\section*{Appendix: Limits and scaling of thermal crosstalk from a surface line heater}

\subsection*{Model and conventions}

A uniform oxide film occupies $0<z<h$, with $z$ measured downward from its surface. The surface is adiabatic outside the heater, and the substrate at $z=h$ is held at a fixed temperature. The temperature rise $\Delta T$ is measured from that temperature and vanishes far from the heater. The state is steady. Heater and waveguide cores enter as a heat source and as places where the temperature is read, and they do not alter the conductivity $\kappa$ of the film.

The heater is first a straight line on the surface that releases power $p$ per length into the film. The bus runs parallel to it at lateral distance $x>0$ and depth $d$. Finite heater width $w$, ring radius $R$ and a temperature-dependent conductivity are added one at a time.

The numbers refer to a ring heater next to a straight bus, with $h=$ 3 $\mu$m, $x=$ 2 $\mu$m, $d=$ 1 $\mu$m, $w=$ 1 $\mu$m, $R=$ 10 $\mu$m and $p=$ 200 W/m. The conductivity of the model oxide is an assumed $\kappa=$ 1.5 W/(m\,K), so the temperatures below belong to this model.

\subsection*{Dimensional analysis}

Dividing the heat equation and the source condition by $\kappa$ leaves $p$ and $\kappa$ in the combination $p/\kappa$, which is a temperature. The other parameters are lengths. Hence
\begin{equation}
\Delta T=\frac{p}{\pi\kappa}\,\Theta\!\left(\frac{x}{h},\frac{d}{h},\frac{w}{h},\frac{R}{h}\right).
\label{eq:dim}
\end{equation}
Scaling all lengths together at fixed $p$ leaves $\Delta T$ unchanged. In the setting the temperature scale $p/(\pi\kappa)$ is 42.4 K.

\subsection*{The line response}

The functions $\cos k_nz$ with $k_n=(2n+1)\pi/(2h)$ and $n=0,1,2,\dots$ satisfy both boundary conditions away from the source. Their squares integrate to $h/2$ over the film. Projecting the heat equation onto them gives, for the amplitudes $a_n(x)$,
\begin{equation}
a_n''-k_n^2a_n=-\frac{2p}{\kappa h}\,\delta(x),
\qquad
a_n=\frac{p}{\kappa hk_n}\,e^{-k_n|x|}.
\end{equation}
With $u=\pi x/(2h)$ and $v=\pi d/(2h)$ the rise at the bus is therefore
\begin{equation}
\Theta=\sum_{n=0}^{\infty}\frac{2\,e^{-(2n+1)u}\cos[(2n+1)v]}{2n+1}.
\label{eq:series}
\end{equation}
The series is the real part of $2\,\mathrm{artanh}\,e^{-u+iv}$, so
\begin{equation}
\Theta=\frac12\ln\frac{\cosh u+\cos v}{\cosh u-\cos v}
=\mathrm{artanh}\,\frac{\cos v}{\cosh u}.
\label{eq:closed}
\end{equation}
On the surface, $v=0$, this becomes
\begin{equation}
\Delta T(x)=\frac{p}{\pi\kappa}\ln\coth\frac{\pi x}{4h}.
\label{eq:main}
\end{equation}
The normalisation follows from the heat that enters the substrate. At $v=\pi/2$ one has $-\partial\Theta/\partial v=1/\cosh u$, whose integral over all $u$ is $\pi$. The total flux is thus $p$.

\subsection*{Distance: logarithm and exponential}

Write $\Theta_0(u)=\ln\coth(u/2)$ for the surface response. For $u\ll1$, the expansions of $\ln\cosh(u/2)$ and $\ln\sinh(u/2)$ give
\begin{equation}
\Theta_0=\ln\frac{2}{u}+\frac{u^2}{12}+O(u^4)
=\ln\frac{4h}{\pi x}+\frac{\pi^2x^2}{48h^2}+\dots
\label{eq:near}
\end{equation}
For $u\gg1$, the first two terms of (\ref{eq:series}) give
\begin{equation}
\Theta_0=2e^{-u}\left(1+\frac13e^{-2u}+\dots\right),
\qquad e^{-u}=e^{-\pi x/(2h)}.
\label{eq:far}
\end{equation}
The screening length is therefore $2h/\pi$, which is 1.91 $\mu$m here.

Both leading forms are lower bounds. The first is one because $\tanh y<y$ for $y>0$, and the second because every omitted surface term is positive. They cross where $\ln(2/u)=2e^{-u}$. The difference of the two sides has slope $-1/u+2e^{-u}$, which is negative because $ue^{-u}\le1/e<1/2$. The crossing is thus unique. It lies at $u_c=$ 0.853, or
\begin{equation}
x_c=\frac{2u_c}{\pi}\,h .
\end{equation}
The factor $2u_c/\pi$ is 0.543. At this point both forms fall short of $\Theta_0$ by 6.38 \%. For the setting $x_c=$ 1.63 $\mu$m, so the bus lies on the exponential side.

Lateral distance $x$ is varied in the plot of the surface rise and its two leading forms, with $h=$ 3 $\mu$m, $p=$ 200 W/m and $\kappa=$ 1.5 W/(m\,K) held fixed. The full result stays above both forms, approaching the logarithm at short distances and the exponential at long ones. The two forms cross at the marked $x_c$.

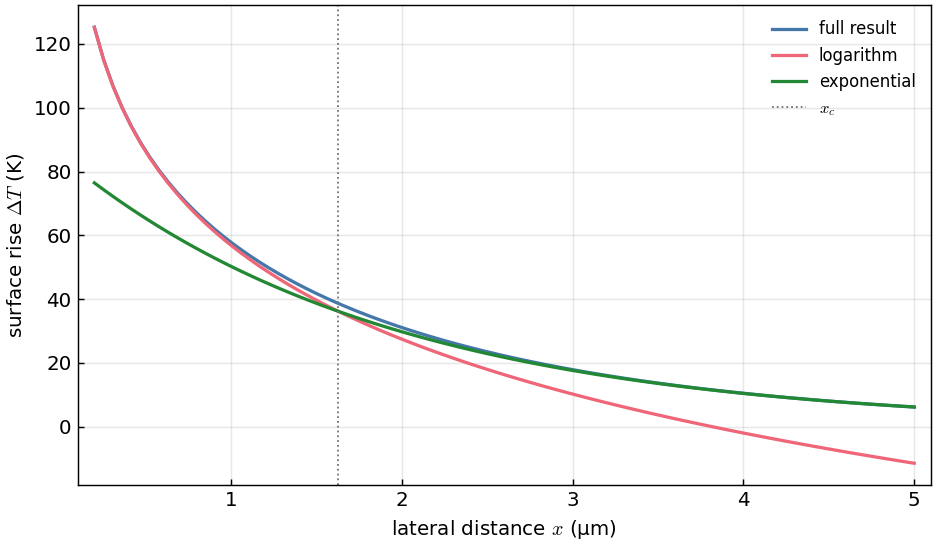

Surface rises for four distances are as follows.

\begin{center}
\begin{tabular}{cccc}
\hline
$x$ ($\mu$m) & logarithm (K) & exponential (K) & full result (K)\\
\hline
1 & 56.9 & 50.3 & 57.8\\
2 & 27.5 & 29.8 & 31.1\\
4 & −1.96 & 10.5 & 10.5\\
8 & −31.4 & 1.29 & 1.29\\
\hline
\end{tabular}
\end{center}

The logarithmic form turns negative beyond $x=4h/\pi$, whereas $\Theta_0$ stays positive.

Equation (\ref{eq:main}) can be inverted in closed form. From $\coth(u/2)=e^{\Theta_0}$ follows $u=\ln\coth(\Theta_0/2)$, and the distance at which the surface rise has dropped to a tolerance $\Delta T_t$ is
\begin{equation}
x_t=\frac{2h}{\pi}\ln\coth\frac{\pi\kappa\,\Delta T_t}{2p}
\simeq\frac{2h}{\pi}\ln\frac{2p}{\pi\kappa\,\Delta T_t}
\qquad(\pi\kappa\,\Delta T_t\ll p).
\label{eq:inverse}
\end{equation}
A tolerance of 1 K requires $x_t=$ 8.48 $\mu$m. In the small-tolerance regime each doubling of $p$ adds $(2h/\pi)\ln2$, or 1.32 $\mu$m.

\subsection*{Film thickness}

At fixed $x$ and $p$, a thin film is the regime $u\gg1$ and a thick film the regime $u\ll1$. Since $u\propto1/h$ and $d\Theta_0/du=-1/\sinh u$,
\begin{equation}
\frac{\partial\Delta T}{\partial\ln h}=\frac{p}{\pi\kappa}\,\frac{u}{\sinh u}>0,
\qquad
S=\frac{\partial\ln\Delta T}{\partial\ln h}=\frac{u}{\sinh u\;\Theta_0(u)} .
\label{eq:sens}
\end{equation}
Thickening the film raises the crosstalk at every distance. The limits of the relative sensitivity are
\begin{equation}
S\simeq u\left(1+\frac23e^{-2u}\right)\ (u\gg1),
\qquad
S\simeq\frac{1}{\ln(2/u)}\ (u\ll1).
\end{equation}
The crossover thickness is $h_c=\pi x/(2u_c)$, which for the setting is 3.68 $\mu$m. At the actual $h$ and $x$, $S=$ 1.14, so to first order a thickness increase of one percent raises the surface rise by 1.14 percent.

\subsection*{Bus depth}

Near the heater, where $u$ and $v$ are both small, (\ref{eq:closed}) gives
\begin{equation}
\Theta=\ln\frac{4h}{\pi\sqrt{x^2+d^2}}+\frac{\pi^2(x^2-d^2)}{48h^2}+\dots
\end{equation}
The logarithm thus changes from dependence on depth to dependence on lateral distance at $x=d$.

At fixed $x$ and $d\ll x,h$, Laplace's equation $\partial_v^2\Theta=-\partial_u^2\Theta$ fixes the first correction:
\begin{equation}
\Theta\simeq\Theta_0-\frac{v^2}{2}\,\frac{\cosh u}{\sinh^2u}.
\label{eq:shallow}
\end{equation}
For a bus close to the substrate, let $\epsilon=\pi(h-d)/(2h)\ll1$. Then $\cos v=\sin\epsilon$, and
\begin{equation}
\Theta\simeq\frac{\epsilon}{\cosh u}
\left[1-\epsilon^2\left(\frac16-\frac{1}{3\cosh^2u}\right)\right].
\end{equation}
The leading forms $\Theta_0$ and $\epsilon/\cosh u$ meet at
\begin{equation}
d_c=h\left[1-\frac{2}{\pi}\,\Theta_0(u)\cosh u\right]
\end{equation}
when this depth is positive. For $x\gg h$ it tends to $h(1-2/\pi)$. In the setting $d_c=$ 0.760 $\mu$m, so the bus lies deeper than the crossover.

\subsection*{Heater width}

Let the power $p$ now be spread uniformly over a strip of width $w$ centred on the line. The response is the average of (\ref{eq:main}) over the strip. For a surface point outside it, with $w\ll x,h$, the mean square displacement $w^2/12$ gives
\begin{equation}
\Theta\simeq\Theta_0+\frac{\pi^2w^2}{96h^2}\,\frac{\cosh u}{\sinh^2u}.
\label{eq:width}
\end{equation}
In the other limit, keep the distance $g$ from the bus to the near edge fixed and let $w\gg h$. Integration of (\ref{eq:series}) at $v=0$ gives
\begin{equation}
\Delta T\simeq\frac{4ph}{\pi^2\kappa w}\sum_{n=0}^{\infty}
\frac{e^{-(2n+1)\pi g/(2h)}}{(2n+1)^2},
\end{equation}
where the leading correction multiplies the $n=0$ term by $1-e^{-\pi w/(2h)}$.

For the rise at the heater centre, averaging (\ref{eq:near}) over the strip, and integrating the series for a wide strip, gives
\begin{equation}
\Theta_{\mathrm h}\simeq
1+\ln\frac{8h}{\pi w}+\frac{\pi^2w^2}{576h^2}\quad(w\ll h),
\end{equation}
\begin{equation}
\Theta_{\mathrm h}\simeq
\frac{\pi h}{w}\left[1-\frac{8}{\pi^2}e^{-\pi w/(4h)}\right]\quad(w\gg h).
\end{equation}
The leading forms $1+\ln(8h/\pi w)$ and $\pi h/w$ do not cross. Their difference is smallest at $w=\pi h$, where it equals $\ln(\pi^2/8)>0$. This point of closest approach marks the crossover and lies at 9.42 $\mu$m here. The full average gives a centre rise of 129 K. The ratio of the surface rise at the bus to the centre rise, both taken for the strip, is 0.245.

\subsection*{Ring radius}

For a complete ring of radius $R$ the bus is straight, lies outside the ring and has its nearest point at distance $x$ from the heater line. The radial amplitudes obey the modified Bessel equation with a source at $r=R$. Continuity and the jump of the slope give, at the nearest point on the surface,
\begin{equation}
\Theta_R=\frac{2\pi R}{h}\sum_{n=0}^{\infty}I_0(k_nR)\,K_0[k_n(R+x)].
\label{eq:ring}
\end{equation}
For $R\gg h,x$ the large-argument forms of $I_0$ and $K_0$ turn each term into the line term times $\sqrt{R/(R+x)}$, with relative corrections of order $1/R^2$. Therefore
\begin{equation}
\Theta_R\simeq\Theta_0\left(1-\frac{x}{2R}\right).
\label{eq:curv}
\end{equation}
For $R\ll h$ at fixed $x\gg R$, $I_0(k_nR)\simeq1+k_n^2R^2/4$ in the terms that contribute. The ring then acts as a point source of power $2\pi Rp$.

The phase of the bus depends on the rise integrated along it, $J=\int\Delta T\,ds$. The function $K_0(kr)$ solves $(\nabla^2-k^2)K_0=-2\pi\delta^2(\mathbf r)$ in the plane. Integrating this equation along the bus gives $\int K_0(k\sqrt{b^2+s^2})\,ds=(\pi/k)e^{-kb}$. With $b=R+x$ and the depth factor of each mode,
\begin{equation}
J=\frac{4pR}{\kappa}\sum_{n=0}^{\infty}
\frac{\cos(k_nd)}{2n+1}\,I_0(k_nR)\,e^{-k_n(R+x)} .
\label{eq:J}
\end{equation}
For $x\gg h$ the first mode dominates, and $J$ is the first-mode rise of a straight heater at distance $x$ times the length
\begin{equation}
L=2\pi R\,e^{-\zeta}I_0(\zeta),\qquad \zeta=\frac{\pi R}{2h}.
\end{equation}
Its limits are
\begin{equation}
L\simeq2\pi R\left(1-\frac{\pi R}{2h}\right)\ (R\ll h),
\qquad
L\simeq2\sqrt{hR}\left(1+\frac{h}{4\pi R}\right)\ (R\gg h).
\end{equation}
The leading forms meet at $R=h/\pi^2$, or 0.304 $\mu$m. The setting lies on the large-radius side, where the interaction length grows as the square root of $hR$; its leading value is 11.0 $\mu$m.

\subsection*{Power and conductivity}

With constant $\kappa$ the rise is proportional to $p$ and to $1/\kappa$, and neither parameter has a crossover. A scale appears when the conductivity varies as $\kappa(1+\beta\Delta T)$ with $\beta>0$. The Kirchhoff variable $\Psi=\Delta T+\beta\Delta T^2/2$ obeys the original linear problem, so $\Psi=p\,\Theta/(\pi\kappa)$ and
\begin{equation}
\Delta T=\frac{\sqrt{1+2\beta\Psi}-1}{\beta}.
\label{eq:kirch}
\end{equation}
The limits are $\Delta T\simeq\Psi(1-\beta\Psi/2)$ for $\beta\Psi\ll1$ and $\Delta T\simeq\sqrt{2\Psi/\beta}-1/\beta$ for $\beta\Psi\gg1$. Their leading forms meet at $\Psi=2/\beta$, that is, at
\begin{equation}
\left(\frac{p}{\kappa}\right)_c=\frac{2\pi}{\beta\,\Theta}.
\end{equation}
Small $p$ and large $\kappa$ thus give the linear regime, while large $p$ and small $\kappa$ give the square-root regime. For an assumed $\beta=$ 0.001 K$^{-1}$ the crossover power at the surface point beside the heater is 12.9 W/mm. The power of the setting is smaller.

\subsection*{The setting in numbers}

The line result (\ref{eq:main}) gives a surface rise of 31.1 K at the lateral distance of the bus. Each row below changes one premise and compares the full expression with its leading correction.

\begin{center}
\begin{tabular}{lcc}
\hline
changed premise & full (K) & leading correction (K)\\
\hline
width $w$, surface point & 31.6 & 31.6\\
depth $d$, line heater & 25.7 & 25.1\\
radius $R$, surface point & 28.6 & 28.0\\
coefficient $\beta$, surface point & 30.6 & 30.6\\
\hline
\end{tabular}
\end{center}

Width raises the crosstalk, whereas depth, curvature and a conductivity that grows with temperature lower it. These signs follow from (\ref{eq:width}), (\ref{eq:shallow}), (\ref{eq:curv}) and (\ref{eq:kirch}).

With radius and depth taken together, at constant $\kappa$ and for a line-thin ring, the largest rise on the bus is 23.7 K. Equation (\ref{eq:J}) gives $J=$ 290 K\,$\mu$m. Their quotient is an effective heated length of 12.2 $\mu$m.

Let the effective index of the bus mode rise linearly with temperature, with an assumed slope $n_T=$ 0.0002 K$^{-1}$. At a vacuum wavelength $\lambda=$ 1550 nm the parasitic phase is
\begin{equation}
\phi=\frac{2\pi n_T}{\lambda}\,J ,
\end{equation}
which amounts to 0.235 rad. At constant $\kappa$ it is proportional to $p$. For a large ring and a distant bus, its leading dependence on geometry is $\sqrt{hR}\,\cos[\pi d/(2h)]\,e^{-\pi x/(2h)}$.